# The GVB pair in natural orbital form

A generalized valence bond (GVB) pair describes a two-electron bond by two orbitals, one for each electron, that are free to overlap. We show that the same wavefunction is a difference of two configurations built from orthogonal orbitals, and that the overlap fixes the occupations of those orbitals. We then determine the overlap from the energy minimum of a two-site model and follow it as a π bond is twisted.

## 1. Premises and conventions

1. The nuclei are fixed, and the pair has a two-electron wavefunction of its own. All other electrons enter as a fixed potential.
2. The two orbitals $a(\mathbf r)$ and $b(\mathbf r)$ are real and normalized. With $\langle f|g\rangle=\int f g\,d^3r$, this means $\langle a|a\rangle=\langle b|b\rangle=1$. Their overlap is $s=\langle a|b\rangle$.
3. The sign of $b$ is chosen so that $s\ge0$. Reversing that sign multiplies the wavefunction by $-1$ and leaves the state unchanged. The Cauchy–Schwarz inequality gives $s\le1$, with equality when $a=b$. We work with $0\le s<1$ and treat $s=1$ as a limit.
4. The two spins form a singlet.

With $\alpha$ and $\beta$ for spin up and spin down, the singlet spin function is

$$
\chi=\frac{\alpha(1)\beta(2)-\beta(1)\alpha(2)}{\sqrt2}.
$$

It changes sign when the electrons are exchanged. The Pauli principle requires the complete wavefunction to change sign, so the spatial factor must be symmetric. Since $\chi$ is normalized and no operator below acts on spin, we work with the spatial factor alone.

A product of two orbitals is read in order: $fg$ stands for $f(\mathbf r_1)g(\mathbf r_2)$, so $ab$ and $ba$ are different functions. A product $ff$, with both electrons in one orbital, is called a closed-shell configuration. The integral over both electrons separates into two one-electron integrals:

$$
\langle fg|f'g'\rangle=\langle f|f'\rangle\,\langle g|g'\rangle. \tag{1}
$$

The GVB pair is the symmetric combination

$$
\Psi=N\,(ab+ba), \tag{2}
$$

where $N$ is a positive normalization constant.

Sections 2 to 7 use no Hamiltonian and no symmetry relating $a$ to $b$. Their results therefore hold for any pair that meets the four premises, whether the orbitals belong to a process-gas molecule or to two dangling bonds at a semiconductor surface.

## 2. Normalizing the pair

Expanding the square of $ab+ba$ gives four terms. By Eq. (1), the two direct terms are $\langle ab|ab\rangle=\langle ba|ba\rangle=1$. Each of the two cross terms contains the overlap twice, once for each electron:

$$
\langle ab|ba\rangle=\langle a|b\rangle\langle b|a\rangle=s^2.
$$

The four terms add to $2(1+s^2)$, and the condition $\langle\Psi|\Psi\rangle=1$ gives

$$
N=\frac{1}{\sqrt{2(1+s^2)}}. \tag{3}
$$

## 3. Two orthogonal orbitals

The sum and the difference of two unit vectors are perpendicular. For our orbitals,

$$
\langle a+b|a-b\rangle=1-s+s-1=0.
$$

Their squared lengths are

$$
\langle a\pm b|a\pm b\rangle=1\pm2s+1=2(1\pm s).
$$

Both lengths are nonzero for $0\le s<1$. Dividing by them gives an orthonormal pair, which we call the bonding orbital $\phi_1$ and the antibonding orbital $\phi_2$:

$$
\phi_1=\frac{a+b}{\sqrt{2(1+s)}},\qquad
\phi_2=\frac{a-b}{\sqrt{2(1-s)}}. \tag{4}
$$

To invert these relations, multiply each by its denominator, then take half the sum and half the difference:

$$
\begin{aligned}
a&=\sqrt{\frac{1+s}{2}}\;\phi_1+\sqrt{\frac{1-s}{2}}\;\phi_2,\\
b&=\sqrt{\frac{1+s}{2}}\;\phi_1-\sqrt{\frac{1-s}{2}}\;\phi_2.
\end{aligned} \tag{5}
$$

The two GVB orbitals thus share the same bonding component and carry opposite antibonding components.

## 4. The pair as two configurations

### From the overlap to the coefficients

Insert Eq. (5) into the two products, keeping the order of the factors:

$$
\begin{aligned}
ab&=\frac{1+s}{2}\,\phi_1\phi_1-\frac{1-s}{2}\,\phi_2\phi_2-\frac{\sqrt{1-s^2}}{2}\,(\phi_1\phi_2-\phi_2\phi_1),\\
ba&=\frac{1+s}{2}\,\phi_1\phi_1-\frac{1-s}{2}\,\phi_2\phi_2+\frac{\sqrt{1-s^2}}{2}\,(\phi_1\phi_2-\phi_2\phi_1).
\end{aligned}
$$

The mixed terms have opposite signs and cancel in the sum:

$$
ab+ba=(1+s)\,\phi_1\phi_1-(1-s)\,\phi_2\phi_2.
$$

Multiplying by $N$ gives the two-configuration form of the pair:

$$
\boxed{\;\Psi=c_1\,\phi_1\phi_1-c_2\,\phi_2\phi_2\;} \tag{6}
$$

with

$$
c_1=\frac{1+s}{\sqrt{2(1+s^2)}},\qquad
c_2=\frac{1-s}{\sqrt{2(1+s^2)}}. \tag{7}
$$

By convention the minus sign stands explicitly in Eq. (6), so that $c_1\ge c_2>0$. The two configurations are orthonormal by Eq. (1). Their weights add to one, $c_1^2+c_2^2=1$, because $(1+s)^2+(1-s)^2=2(1+s^2)$.

### From the coefficients to the overlap

Equation (7) gives $c_1+c_2=2N$ and $c_1-c_2=2Ns$. The normalization constant drops out of the ratio:

$$
\boxed{\;s=\frac{c_1-c_2}{c_1+c_2}\;} \tag{8}
$$

The construction also runs backwards. Start from any real orthonormal $\phi_1,\phi_2$ and any normalized coefficients with $c_1\ge c_2>0$, and define

$$
a=\frac{\sqrt{c_1}\,\phi_1+\sqrt{c_2}\,\phi_2}{\sqrt{c_1+c_2}},\qquad
b=\frac{\sqrt{c_1}\,\phi_1-\sqrt{c_2}\,\phi_2}{\sqrt{c_1+c_2}}.
$$

Each has squared length $(c_1+c_2)/(c_1+c_2)=1$, and their overlap is that of Eq. (8). The mixed terms cancel as before, leaving

$$
ab+ba=\frac{2}{c_1+c_2}\,\bigl(c_1\,\phi_1\phi_1-c_2\,\phi_2\phi_2\bigr).
$$

Equations (2) and (6) therefore describe the same family of states. Minimizing an energy over two overlapping orbitals gives the same result as minimizing it over two orthogonal orbitals and the ratio $c_2/c_1$ in this range.

## 5. Natural orbitals and their occupations

To count the electrons in each orbital we use the spin-summed one-particle density matrix. For a real two-electron spatial wavefunction it is defined as

$$
\gamma(\mathbf r,\mathbf r')=2\int\Psi(\mathbf r,\mathbf r_2)\,\Psi(\mathbf r',\mathbf r_2)\,d^3r_2. \tag{9}
$$

The factor 2 counts the electrons. The diagonal $\gamma(\mathbf r,\mathbf r)$ is the electron density and integrates to 2. The **natural orbitals** are defined as the eigenfunctions of $\gamma$, and their **occupations** $n_k$ are its eigenvalues:

$$
\int\gamma(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')\,d^3r'=n_k\,\phi_k(\mathbf r).
$$

Insert Eq. (6) into Eq. (9). The terms proportional to $c_1c_2$ contain the integral $\langle\phi_1|\phi_2\rangle=0$ over the second electron and vanish. The other two terms contain $\langle\phi_k|\phi_k\rangle=1$, so

$$
\gamma(\mathbf r,\mathbf r')=2c_1^2\,\phi_1(\mathbf r)\phi_1(\mathbf r')+2c_2^2\,\phi_2(\mathbf r)\phi_2(\mathbf r').
$$

This expression is already diagonal. Acting on $\phi_1$ it returns $2c_1^2\phi_1$, acting on $\phi_2$ it returns $2c_2^2\phi_2$, and acting on any function orthogonal to both it returns zero. The orbitals of Eq. (4) are therefore natural orbitals, and Eq. (6) is the natural orbital form of the pair. With Eq. (7), the occupations $n_k=2c_k^2$ are

$$
\boxed{\;n_1=\frac{(1+s)^2}{1+s^2},\qquad n_2=\frac{(1-s)^2}{1+s^2}\;} \tag{10}
$$

and they satisfy $n_1+n_2=2$.

The same occupations follow directly from the overlapping orbitals. Inserting Eq. (2) into Eq. (9), with a prime marking the argument $\mathbf r'$, gives

$$
\gamma=\frac{a\,a'+b\,b'+s\,(a\,b'+b\,a')}{1+s^2}.
$$

Now use $\langle a|a\pm b\rangle=1\pm s$ and $\langle b|a\pm b\rangle=\pm(1\pm s)$. The first two terms of the numerator turn $a\pm b$ into $(1\pm s)(a\pm b)$, and the term in $s$ adds $\pm s(1\pm s)(a\pm b)$. The eigenvalue is $(1\pm s)^2/(1+s^2)$, in agreement with Eq. (10).

## 6. The diradical index

Define the bond order $B$ as half the excess of bonding over antibonding electrons. Since $(1+s)^2-(1-s)^2=4s$,

$$
B=\frac{n_1-n_2}{2}=\frac{2s}{1+s^2}. \tag{11}
$$

Together with $n_1+n_2=2$, this gives $n_1=1+B$ and $n_2=1-B$. Define the **diradical index** $y$ as the occupation of the antibonding natural orbital:

$$
\boxed{\;y=n_2=1-\frac{2s}{1+s^2}\;} \tag{12}
$$

In this convention the index is twice the weight $c_2^2$ of the antibonding configuration. Its two limits are:

- **Closed shell, $s\to1$.** The orbitals $a$ and $b$ merge, $c_2\to0$, and the occupations tend to 2 and 0. The index tends to 0.
- **Pure diradical, $s=0$.** The electrons occupy two orthogonal orbitals, $c_1=c_2=1/\sqrt2$, and both occupations equal 1. The index is 1 and the bond order is 0.

Between these limits the slope is

$$
\frac{dy}{ds}=-\frac{2(1-s^2)}{(1+s^2)^2},
$$

which is negative for $0\le s<1$. Each index between 0 and 1 thus belongs to a single overlap. Substituting $c_1=\sqrt{(2-y)/2}$ and $c_2=\sqrt{y/2}$ into Eq. (8) recovers it:

$$
s=\frac{\sqrt{2-y}-\sqrt y}{\sqrt{2-y}+\sqrt y}.
$$

The relation is nonlinear. Setting $y=1/2$ in Eq. (12) gives $s^2-4s+1=0$, whose root in the allowed range is $s=2-\sqrt3$. The overlap must fall to 0.268 before the index reaches one half.

## 7. Covalent and ionic parts

A second orthonormal pair is obtained by rotating the natural orbitals:

$$
L=\frac{\phi_1+\phi_2}{\sqrt2},\qquad R=\frac{\phi_1-\phi_2}{\sqrt2}.
$$

From these we form a covalent function, with one electron in each orbital, and an ionic function, with both electrons in the same orbital:

$$
\Psi_C=\frac{LR+RL}{\sqrt2},\qquad \Psi_I=\frac{LL+RR}{\sqrt2}.
$$

They are orthonormal by Eq. (1). Multiplying out $\phi_{1,2}=(L\pm R)/\sqrt2$ gives $\phi_1\phi_1=(\Psi_I+\Psi_C)/\sqrt2$ and $\phi_2\phi_2=(\Psi_I-\Psi_C)/\sqrt2$. Equation (6) becomes

$$
\Psi=\frac{c_1+c_2}{\sqrt2}\,\Psi_C+\frac{c_1-c_2}{\sqrt2}\,\Psi_I
=\frac{\Psi_C+s\,\Psi_I}{\sqrt{1+s^2}}. \tag{13}
$$

The overlap is therefore also the ratio of the ionic to the covalent amplitude. The ionic weight is

$$
w_I=\frac{s^2}{1+s^2}. \tag{14}
$$

It equals $1/2$ for the closed shell and 0 for the pure diradical. Equation (13) shows what the minus sign in Eq. (6) does: subtracting the antibonding configuration lowers the ionic amplitude and raises the covalent one.

In the same basis, Eq. (5) reads $a=\lambda L+\mu R$ and $b=\mu L+\lambda R$, with

$$
\lambda=\frac{\sqrt{1+s}+\sqrt{1-s}}{2},\qquad
\mu=\frac{\sqrt{1+s}-\sqrt{1-s}}{2}. \tag{15}
$$

Since $2\lambda\mu=s$, the GVB overlap arises from the tail that each GVB orbital has on its partner's side. It can be nonzero although $L$ and $R$ are orthogonal.

## 8. Fixing the overlap by an energy minimum

To determine $s$ we need a Hamiltonian. We take a two-site Hubbard model with an intersite repulsion, defined by three further premises:

1. The electrons are confined to two orthonormal site orbitals, one on each atom. These serve as $L$ and $R$ in the trial function of Eq. (13).
2. The one-electron operator $h$ gives both sites the same energy, chosen as zero, and couples them by $\langle L|h|R\rangle=-t$ with $t\ge0$.
3. The electron repulsion is diagonal in the four products $LL$, $LR$, $RL$ and $RR$. It equals $U_0$ for two electrons on one site and $V$ for electrons on different sites, with $U=U_0-V>0$.

We measure two-electron energies from $V$. The Hamiltonian $H$ then moves either electron to the other site with amplitude $-t$ and adds the energy $U$ when both share a site:

$$
\begin{aligned}
H\,LL&=U\,LL-t\,(LR+RL),\\
H\,RR&=U\,RR-t\,(LR+RL),\\
H\,LR&=H\,RL=-t\,(LL+RR).
\end{aligned}
$$

Adding these relations in pairs gives

$$
H\Psi_C=-2t\,\Psi_I,\qquad H\Psi_I=U\,\Psi_I-2t\,\Psi_C. \tag{16}
$$

The energy of the trial function and its slope follow from Eqs. (13) and (16):

$$
E(s)=\frac{Us^2-4ts}{1+s^2},\qquad
\frac{dE}{ds}=\frac{2\,(2ts^2+Us-2t)}{(1+s^2)^2}. \tag{17}
$$

The bracket in the numerator of the slope increases steadily from $-2t$ at $s=0$ to $U$ at $s=1$. It has a single zero in the allowed range, and that zero is the energy minimum. Solving $2ts^2+Us-2t=0$ gives

$$
s=\frac{4t}{U+D},\qquad D=\sqrt{U^2+16t^2}. \tag{18}
$$

Because $16t^2=(D-U)(D+U)$, we have $s^2=(D-U)/(D+U)$ and hence $1+s^2=2D/(D+U)$. Equations (11) and (12) reduce to

$$
B=\frac{4t}{D},\qquad y=1-\frac{4t}{\sqrt{U^2+16t^2}}. \tag{19}
$$

The index depends on the parameters through the ratio $t/U$. Since $dB/dt=4U^2/D^3>0$, weakening the coupling at fixed $U$ raises the index.

### The optimized pair is the ground state of the model

The minimum condition can be written $Us-2t=-2ts^2$. With it, Eq. (16) gives

$$
H(\Psi_C+s\Psi_I)=-2ts\,\Psi_C+(Us-2t)\,\Psi_I=-2ts\,(\Psi_C+s\Psi_I).
$$

The optimized pair is thus an eigenstate, with energy $E_0=-2ts=(U-D)/2$.

The four products span three more eigenstates. The second combination of $\Psi_C$ and $\Psi_I$ has energy $U+2ts$, because the two eigenvalues of Eq. (16) add to its trace $U$. The function $(LL-RR)/\sqrt2$ has energy $U$. The function $(LR-RL)/\sqrt2$ has energy 0 and, being antisymmetric in space, belongs to the spin triplet. All three lie above $E_0$ when $t>0$. The triplet lies above the pair by

$$
\Delta_{ST}=2ts=\frac{D-U}{2}. \tag{20}
$$

Finally, the single configuration $\phi_1\phi_1$ is the $s=1$ member of Eq. (13), with energy $E(1)=U/2-2t$. We define the correlation energy $E_c$ as the positive amount gained by admitting the second configuration:

$$
E_c=E(1)-E_0=\frac{D}{2}-2t=\frac{D\,y}{2}. \tag{21}
$$

## 9. Numerical illustration: twisting the π pair of ethylene

We apply the model to the π pair of an ethylene molecule, $\mathrm{H_2C{=}CH_2}$, taken as a carbon-bearing process gas. Let $L$ and $R$ represent one p orbital on each carbon atom, perpendicular to the plane of its own $\mathrm{CH_2}$ group. The twist angle $\theta$ between the two planes runs from 0 (planar) to $\pi/2$ (perpendicular).

A p orbital rotates like a vector. Turning the second group about the carbon–carbon axis therefore gives

$$
R=p_\parallel\cos\theta+p_\perp\sin\theta,
$$

where $p_\parallel$ is parallel to $L$ and $p_\perp$ is perpendicular to both $L$ and the axis. We assume that $h$ is symmetric about the axis and that $h$, $U_0$ and $V$ do not change with the twist.

Consider the reflection in the plane that contains the bond axis and the direction of $L$. It leaves $h$ and $L$ unchanged and reverses $p_\perp$, so $\langle L|h|p_\perp\rangle=0$. With $t_0=-\langle L|h|p_\parallel\rangle$, the coupling is

$$
t(\theta)=t_0\cos\theta. \tag{22}
$$

We take the assumed round parameters $t_0$ = 3 eV, $U_0$ = 10 eV and $V$ = 5 eV, so that $U$ = 5.0 eV. All the numbers below are results of this model and are not measured properties of ethylene.

At a twist of 60° the calculation runs as follows:

1. Equation (22) gives $t$ = 1.50 eV.
2. Equation (18) gives $D$ = 7.81 eV and $s$ = 0.468.
3. Equation (7) gives $c_1$ = 0.940 and $c_2$ = 0.340. Putting these into Eq. (8) returns the overlap 0.468.
4. Equation (10) gives $n_1$ = 1.768 and $n_2$ = 0.232.
5. Equation (19), which bypasses the orbitals, gives the same index, $y$ = 0.232.

Repeating these steps along the twist and adding Eqs. (20) and (21) gives the table.

| $\theta$ (degrees) | $t$ (eV) | $s$ | $n_1$ | $y=n_2$ | $\Delta_{ST}$ (eV) | $E_c$ (eV) |
|---|---|---|---|---|---|---|
| 0 | 3.00 | 0.667 | 1.923 | 0.077 | 4.000 | 0.50 |
| 30 | 2.60 | 0.629 | 1.901 | 0.099 | 3.266 | 0.57 |
| 60 | 1.50 | 0.468 | 1.768 | 0.232 | 1.405 | 0.91 |
| 75 | 0.78 | 0.285 | 1.528 | 0.472 | 0.443 | 1.39 |
| 85 | 0.26 | 0.103 | 1.205 | 0.795 | 0.054 | 2.03 |
| 90 | 0 | 0 | 1 | 1 | 0 | 2.50 |

In the planar geometry the overlap is 0.667, although the site orbitals are orthogonal. By Eq. (15), each GVB orbital has a weight $\mu^2$ = 0.127 on the other carbon atom. By Eq. (14), the ionic weight is 0.308, compared with $1/2$ for the single configuration. The antibonding natural orbital holds 0.077 electrons.

The index rises steadily with the twist, because $t$ falls, but at 60° it is still below $1/4$. By Eq. (19) it reaches $1/2$ when $D=8t$, that is, when

$$
\cos\theta=\frac{U}{4\sqrt3\,t_0}.
$$

This angle is 76.1°, more than four fifths of the way to the perpendicular geometry.

The occupations $n_1$ and $n_2=y$ are plotted together with the overlap $s$ against the twist angle, at fixed $t_0$ = 3 eV and $U$ = 5.0 eV. Over the first half of the twist the occupations stay near their planar values of 1.923 and 0.077. Most of the change comes beyond 60°, where the overlap falls steeply to zero and the two occupations converge on 1.

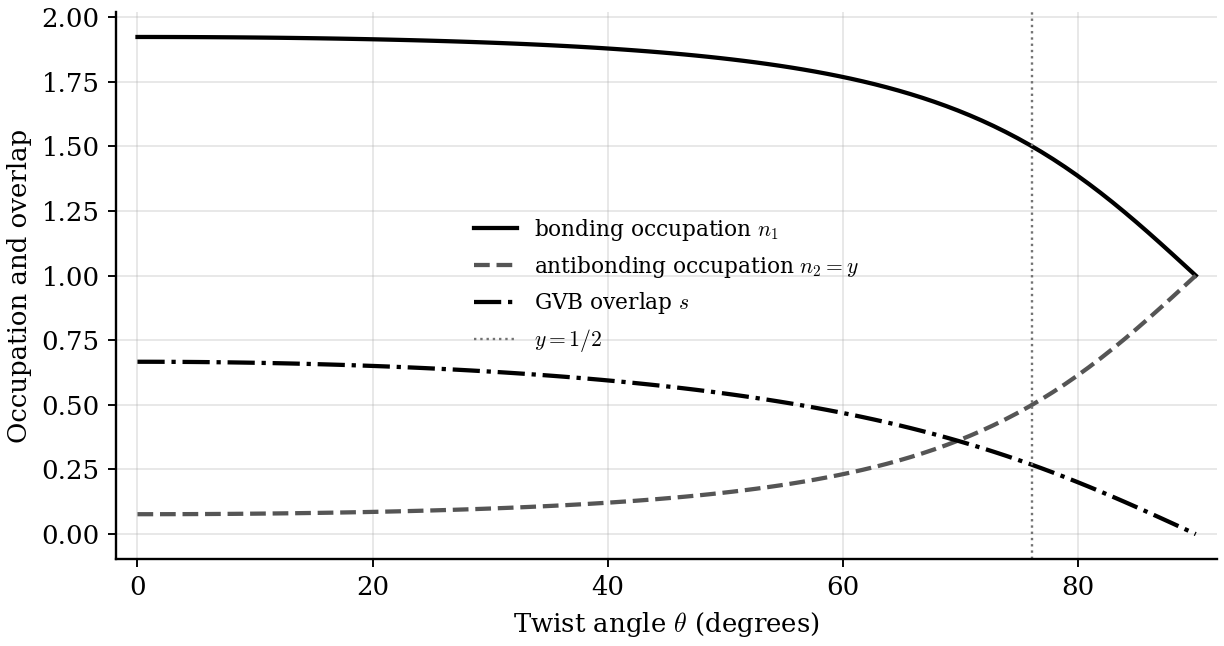

At 90° the coupling vanishes, and the GVB orbitals become the site orbitals $L$ and $R$. The pair is then $\Psi=(\phi_1\phi_1-\phi_2\phi_2)/\sqrt2=\Psi_C$, a pure diradical with one electron in each natural orbital. In this model it has the same energy as the triplet and lies $U/2$ = 2.50 eV below the single configuration $\phi_1\phi_1$.